Pressure order of oxide etching in associating HF vapour

A model oxide is etched in HF vapour at 25 °C. The vapour is an ideal-gas mixture of monomer (partial pressure p₁) and hexamer (p₆) in equilibrium, diluted with inert nitrogen at a fixed partial pressure p_N. The monomer drives the etching:

r = k p₁^m,  6 HF ⇌ (HF)₆,  p₆ = K p₁⁶.

At fixed temperature, k and K are constants. The HF-species pressure is P = p₁ + p₆, and y = p₆/P is the hexamer mole fraction among the HF species, nitrogen not counted. The order sought is n = d ln r/d ln P at fixed temperature and fixed p_N.

Wrong attempt (its answer is false)

(W1) The pressure that defines the order is p = p₁ + p₆ + p_N.

(W2) At fixed p_N, dp/dp₁ = 1 + 6Kp₁⁵, so d ln p/d ln p₁ = (p₁ + 6p₆)/p.

(W3) Since d ln r/d ln p₁ = m, the order is

n = mp/(p₁ + 6p₆) = m(1 + p_N/P)/(1 + 5y).  (wrong)

The symptom

Let K → 0. All HF is then monomer, so P = p₁ and r = kP^m, which has order m. W3 gives m(1 + p_N/P) instead, a value that depends on a gas absent from both the rate law and the equilibrium.

The faulty line

The fault is W1. The order sought refers to P, but W1 puts p = P + p_N in its place. With p_N fixed, dp = dP, and therefore

d ln p = dP/(P + p_N) = [P/(P + p_N)] d ln P.

A given change of HF pressure is thus a smaller relative change of p than of P, and dividing by it inflates the order. W2 and W3 differentiate correctly, but with respect to the wrong pressure.

The mended derivation

Differentiate the HF-species pressure alone:

P = p₁ + Kp₁⁶
dP/dp₁ = 1 + 6Kp₁⁵
d ln P/d ln p₁ = (p₁ + 6p₆)/P.

With p₁ = (1 − y)P and p₆ = yP, the last expression becomes (1 − y) + 6y = 1 + 5y. Hence

n = (d ln r/d ln p₁)/(d ln P/d ln p₁) = m/(1 + 5y).

For K → 0, y → 0 and n → m, as required. For y > 0 and m > 0 the order lies below m, because the monomer fraction p₁/P = 1/(1 + Kp₁⁵) falls as P rises. Since y changes with P, n is a local order.

The size of the error

Take P = 50 kPa and p_N = 45 kPa. The model uses an assumed monomer order m = 1 and K = 1/p*⁵ with an assumed p* = 60 kPa. Setting x = p₁/p* turns the pressure balance into

x + x⁶ = P/p*.

Its positive root is x = 0.708, which gives p₁ = 42.5 kPa, p₆ = 7.54 kPa and y = 0.151.

Correct order: n = m/(1 + 5y) = 0.570
Wrong order: m(1 + p_N/P)/(1 + 5y) = 1.08

The wrong value is too large by the factor 1 + p_N/P = 1.90, an error of 90 %. It even exceeds m, so it turns the lowering of the order by association into an apparent increase.

The plot below shows the correct and the wrong order against the HF-species pressure P, with p_N = 45 kPa, m = 1 and p* = 60 kPa held fixed. The correct order starts close to m and falls as P rises. The wrong order is far above m at low P and drops below m at high P, but it stays above the correct order throughout.

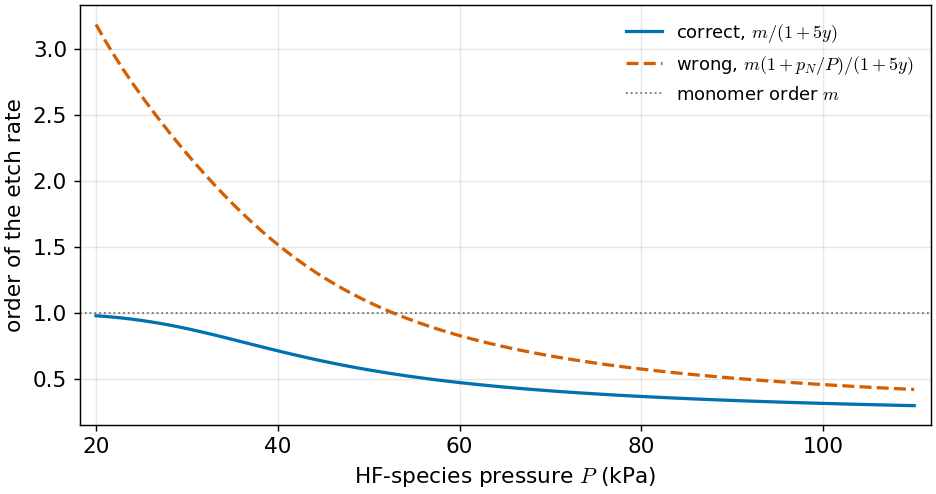

